# Conductivity of a bed of touching metal spheres: solution key

## Problem

A die-attach adhesive contains equal metal spheres of radius $R$ that are joined by small sintered necks. The spheres fill a fraction $f$ of the volume, and each touches $Z$ others on average. The metal has conductivity $\sigma_m$, and each neck is a circular spot of radius $a\ll R$.

1. Find the conductance of one contact.
2. Find the conductivity of the bed when the sphere potentials follow the mean field (the affine estimate).
3. Show that this estimate is an upper bound for the contact network.
4. Evaluate the result for a model adhesive layer.

## Premises and conventions

- **Conduction.** The current is steady, and Ohm's law $\mathbf j=-\sigma_m\nabla\phi$ holds locally in the metal. The resin is an insulator. The spots are bare metal without an interface film.
- **Small spots.** Results are taken to leading order in $a/R$. Spots on the same sphere lie at distances of order $R$ from each other. The centres of touching spheres are $2R$ apart at this order.
- **Geometry.** The bed is a periodic repetition of a cell of volume $V$ with $N$ spheres and $N_c$ contacts. Contact $c$ joins spheres $i$ and $j$. Its unit vector $\mathbf n_c$ points from $i$ to $j$, and $\mathbf d_c=\mathbf x_j-\mathbf x_i=2R\,\mathbf n_c$.
- **Isotropy.** The contact directions satisfy
$$\frac1{N_c}\sum_c (\mathbf n_c\cdot\mathbf E)^2=\frac{E^2}{3}\quad\text{for every }\mathbf E .$$
- **Signs.** $I_{ij}$ is the current from $i$ to $j$, so $I_{ji}=-I_{ij}$. For a contact $c=(ij)$, $I_c=I_{ij}$.

## Part 1: conductance of one contact

**Step 1a: a disc source on a half-space.** A current $I$ injected at a point on the insulated plane face of a half-space spreads over hemispheres of area $2\pi r^2$. Its potential, zero at infinity, is therefore $I/(2\pi\sigma_m r)$.

Let the current enter through a disc of radius $a$ with the density
$$j(r)=\frac{I}{2\pi a\sqrt{a^2-r^2}},\qquad \int_0^a j(r)\,2\pi r\,dr=\frac Ia\int_0^a\frac{r\,dr}{\sqrt{a^2-r^2}}=I .$$

To find the potential at any point $P$ of the disc, use polar coordinates centred on $P$. The area element $\rho\,d\rho\,d\varphi$ cancels the factor $1/\rho$ of the point-source potential. Taking $\rho$ with both signs and $\varphi$ from $0$ to $\pi$ covers the disc by chords through $P$.

Let a chord have half-length $c$, and let $t$ be the position along it measured from its midpoint. Then $a^2-r^2=c^2-t^2$, and
$$\int_{-c}^{c}\frac{dt}{\sqrt{c^2-t^2}}=\pi$$
for every chord. Hence
$$\phi(P)=\frac1{2\pi\sigma_m}\,\frac{I}{2\pi a}\int_0^\pi \pi\,d\varphi=\frac{I}{4\sigma_m a}.$$

This value is the same for every $P$. The chosen density thus makes the disc an equipotential. It solves the problem of a disc at fixed potential in an otherwise insulated face.

**Step 1b: from the half-space to the sphere.** Let currents $I_k$ enter a sphere centred at the origin at surface points $R\boldsymbol\xi_k$, with $|\boldsymbol\xi_k|=1$ and $\sum_k I_k=0$. With $r_k=|\mathbf x-R\boldsymbol\xi_k|$, consider
$$\phi(\mathbf x)=\phi_i+\sum_k\frac{I_k}{4\pi\sigma_m R}\,h_k,\qquad
h_k=\frac{2R}{r_k}-\ln\frac{r_k+\boldsymbol\xi_k\cdot(R\boldsymbol\xi_k-\mathbf x)}{R}.$$

Both terms of $h_k$ are harmonic inside the sphere. The second has the form $\ln(r+z)$, with $r$ and $z$ measured from the source point, and its singular half-line lies outside the sphere.

For the boundary condition, set $s=r_k/R$ on the surface. There $\partial r_k/\partial n=s/2$ and $\boldsymbol\xi_k\cdot(R\boldsymbol\xi_k-\mathbf x)=Rs^2/2$. The outward derivative is
$$R\,\frac{\partial h_k}{\partial n}=-\frac1s-\frac{s^2/2-1+s/2}{s+s^2/2}=-\frac1s-\left(1-\frac1s\right)=-1 .$$

Each source thus has a uniform outflow over the surface. These outflows cancel in the sum because $\sum_kI_k=0$, so the surface is insulated away from the sources.

Close to source $k$, the leading term is $I_k/(2\pi\sigma_m r_k)$, which is the half-space potential of Step 1a. Spreading the source over the spot gives the spot potential $\phi_i+I_k/(4\sigma_m a)$. At distances of order $a$ from the spot centre the logarithm adds a term of size
$$\frac{I_k}{4\pi\sigma_mR}\ln\frac Ra=\frac{I_k}{4\sigma_m a}\left(\frac{a}{\pi R}\ln\frac Ra\right),$$
and the other sources add terms of order $I/(\sigma_mR)$. Relative to $I/(4\sigma_ma)$, both vanish as $a/R\to0$.

At distances of order $R$ from all spots, $\phi-\phi_i$ is also of order $I/(\sigma_m R)$. At leading order each sphere therefore has one body potential $\phi_i$, and the potential drops occur at the spots.

**Step 1c: two sides in series.** The current $I_{ij}$ leaves sphere $i$ through the spot and enters sphere $j$. The same density $j(r)$ fits both sides, so potential and normal current are continuous across the spot. With the spot potential $\phi_s$,
$$\phi_i-\phi_s=\frac{I_{ij}}{4\sigma_m a},\qquad \phi_s-\phi_j=\frac{I_{ij}}{4\sigma_m a}.$$
Adding the two equations gives
$$\boxed{I_{ij}=G(\phi_i-\phi_j),\qquad G=2\sigma_m a.}$$

The bed is now a network of equal conductances $G$ whose nodes are the spheres.

## Part 2: the affine estimate

**Step 2a: number of contacts.** The packing fraction is $f=\tfrac43\pi R^3N/V$. Each contact belongs to two spheres, so $N_c=NZ/2$. Therefore
$$\frac{N_c}{V}=\frac Z2\,\frac{3f}{4\pi R^3}=\frac{3fZ}{8\pi R^3}.$$

**Step 2b: potentials under a mean field.** For a mean field $\mathbf E$, write
$$\phi_i=-\mathbf E\cdot\mathbf x_i+u_i,$$
where $u_i$ is periodic. The drop across contact $c=(ij)$ is
$$\phi_i-\phi_j=e_c+w_c,\qquad e_c=\mathbf E\cdot\mathbf d_c,\qquad w_c=u_i-u_j .$$
The affine assumption sets every $u_i=0$.

**Step 2c: dissipated power.** The affine conductivity $\sigma_{\rm aff}$ is defined by equating $V\sigma_{\rm aff}E^2$ to the power dissipated at the affine potentials:
$$V\sigma_{\rm aff}E^2=\sum_cG e_c^2=4R^2G\sum_c(\mathbf n_c\cdot\mathbf E)^2=\frac{4R^2G N_c}{3}E^2 .$$
The last equality uses isotropy. Inserting $N_c/V$ and $G$,
$$\sigma_{\rm aff}=\frac{3fZ}{8\pi R^3}\cdot\frac{4R^2}{3}\cdot2\sigma_m a,$$
$$\boxed{\sigma_{\rm aff}=\frac{fZ}{\pi}\,\frac aR\,\sigma_m .}$$

At fixed $f$, $Z$ and $\sigma_m$, the estimate depends on the two lengths through $a/R$ alone.

## Part 3: the estimate is an upper bound

**Step 3a: mean current of the network.** In a steady state $\nabla\cdot\mathbf j=0$, hence $\mathbf j=\nabla\cdot(\mathbf j\,\mathbf x)$, with the divergence acting on the index of $\mathbf j$. The integral of $\mathbf j$ over a sphere is then the sum of (outgoing current) × (spot position) over its spots. Positions may be measured from the sphere centre, because the outgoing currents add to zero.

A contact $c=(ij)$ at position $\mathbf x_c$ contributes $I_c(\mathbf x_c-\mathbf x_i)$ from sphere $i$ and $-I_c(\mathbf x_c-\mathbf x_j)$ from sphere $j$. Their sum is $I_c\mathbf d_c$. The resin carries no current, so the mean current density is
$$\mathbf J=\frac1V\sum_cI_c\mathbf d_c .$$
The network conductivity tensor $\mathsf K$ is defined by $\mathbf J=\mathsf K\mathbf E$.

**Step 3b: orthogonality.** The true $u_i$ satisfy Kirchhoff's law $\sum_jI_{ij}=0$ at every sphere. Such $u_i$ exist: the power $\sum_cG(e_c+w_c)^2$ is a non-negative quadratic function of finitely many variables, so it attains a minimum, and its derivative with respect to $u_i$ is $2\sum_jI_{ij}$.

Collecting terms sphere by sphere,
$$\sum_cI_cw_c=\sum_iu_i\sum_jI_{ij}=0 .$$
Since $I_c=G(e_c+w_c)$, this gives
$$\sum_cGe_cw_c=-\sum_cGw_c^2 .$$

**Step 3c: comparison.** Using Step 3a and then Step 3b,
$$V\,\mathbf E\cdot\mathsf K\mathbf E=\sum_cI_ce_c=\sum_cGe_c^2+\sum_cGe_cw_c=V\sigma_{\rm aff}E^2-\sum_cGw_c^2 .$$
Therefore
$$\boxed{\mathbf E\cdot\mathsf K\mathbf E=\sigma_{\rm aff}E^2-\frac1V\sum_cG(u_i-u_j)^2\le\sigma_{\rm aff}E^2 .}$$

The bound holds for every field direction. Equality requires $u_i=u_j$ across every contact. The affine currents must then satisfy Kirchhoff's law themselves, which means $\mathbf E\cdot\sum_j\mathbf n_{ij}=0$ at each sphere.

**Check A: simple cubic packing.** Contacts occur in opposite pairs, so equality holds. Here $f=\pi/6$ and $Z=6$, and the formula gives $\sigma_{\rm aff}=\sigma_m a/R$. Directly, a field along a cube edge drives current through straight columns. Each column occupies an area $(2R)^2$ and has one conductance $G$ per length $2R$, so
$$K=\frac{G\,(2R)}{(2R)^2}=\frac{G}{2R}=\frac{\sigma_m a}{R}.$$

**Check B: face-centred cubic packing.** Equality holds again, with $f=\pi/(3\sqrt2)$ and $Z=12$. The formula gives $2\sqrt2\,\sigma_m a/R$. Directly, each sphere occupies the volume $4\sqrt2R^3$ and owns six contacts with $\mathbf d=\sqrt2R(1,\pm1,0)$, $\sqrt2R(1,0,\pm1)$ and $\sqrt2R(0,1,\pm1)$. The sum of $(\mathbf E\cdot\mathbf d)^2$ over them is $8R^2E^2$, and
$$K=\frac{2\sigma_m a\cdot8R^2}{4\sqrt2R^3}=2\sqrt2\,\frac{\sigma_m a}{R}.$$

**Check C: a case of strict inequality.** In a zigzag chain, let the affine drops alternate between $e_1$ and $e_2$. Kirchhoff's law requires equal currents, so both true drops are $(e_1+e_2)/2$. The power per period is
$$\frac G2(e_1+e_2)^2=G(e_1^2+e_2^2)-\frac G2(e_1-e_2)^2 .$$
It lies below the affine value whenever $e_1\ne e_2$.

$e_2/e_1$, the ratio of the two affine drops in the zigzag chain, is varied at fixed $e_1$ and $G$, and the power per period is plotted in units of $Ge_1^2$ for the affine potentials and for those that obey Kirchhoff's law. The two curves touch only at $e_2=e_1$, and everywhere else the affine power is the larger. At $e_2=-e_1$ the true power vanishes, while the affine value stays finite.

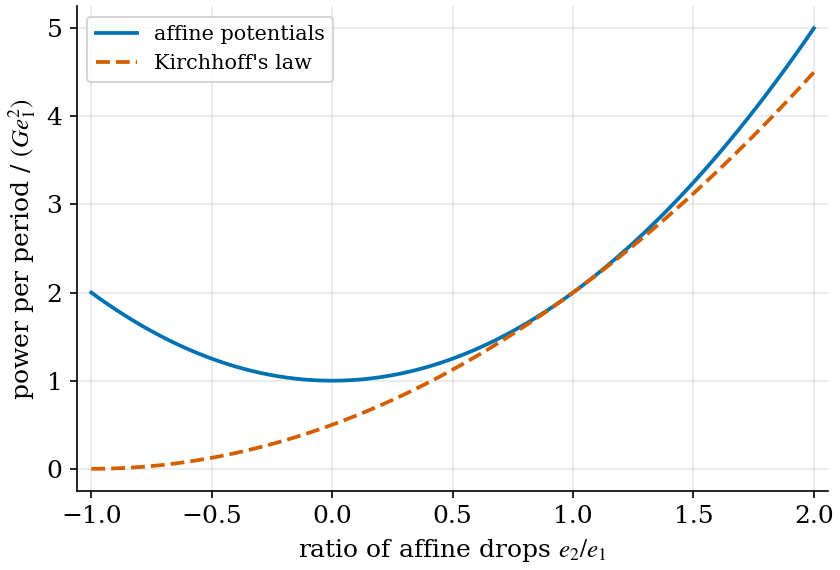

## Part 4: numerical illustration

Lightly sintered silver microspheres in a hybrid die-attach adhesive are represented by a model filler with an assumed conductivity $\sigma_m=$ 5 × 10⁷ S/m. The sphere radius is $R=$ 5 µm and the packing fraction is $f=$ 0.6. The spot radius $a=$ 0.25 µm and the mean coordination $Z=$ 6 are also assumed. The results are those of the model.

**Small parameter.** The ratio is $a/R=$ 0.050. The relative size of the logarithmic term dropped in Step 1b is $(a/\pi R)\ln(R/a)=$ 0.048.

**Contact conductance and density.**
$$G=2\sigma_m a,\qquad \frac{N_c}{V}=\frac{3fZ}{8\pi R^3}.$$
The values are $G=$ 25 S and $N_c/V=$ 3.44 × 10⁹ cm⁻³.

**Bed conductivity.** The ratio to the metal is
$$\frac{\sigma_{\rm aff}}{\sigma_m}=\frac{fZ}{\pi}\frac aR,$$
which equals 0.0573. Hence $\sigma_{\rm aff}=$ 2.86 × 10⁶ S/m.

**Layer resistance.** Treat the adhesive as a homogeneous layer of thickness $t=$ 100 µm and area $A=$ 4 mm², with current normal to the layer and the resistance of its two outer interfaces excluded. Then
$$R_{\rm layer}=\frac{t}{\sigma_{\rm aff}A},$$
which equals 8.73 × 10⁻⁶ Ω. A current of 10 A produces a voltage drop of 8.73 × 10⁻⁵ V. Because $\sigma_{\rm aff}$ is an upper bound for the network conductivity, these two values are lower bounds for a homogeneous layer with that network conductivity.

**Power check.** The mean field in the layer is $E=I/(\sigma_{\rm aff}A)=$ 0.873 V/m. A contact aligned with the field has the affine drop $2RE=$ 8.73 × 10⁻⁶ V and carries $2REG=$ 2.18 × 10⁻⁴ A. Summing the contact powers over the layer gives
$$P=tA\,\frac{N_c}{V}\,\frac{G(2RE)^2}{3},$$
which equals 8.73 × 10⁻⁴ W. The layer formula $I^2R_{\rm layer}$ gives 8.73 × 10⁻⁴ W, the same value.

**Final result:** $\sigma_{\rm aff}=fZ\sigma_m a/(\pi R)=$ 2.86 × 10⁶ S/m for the model bed.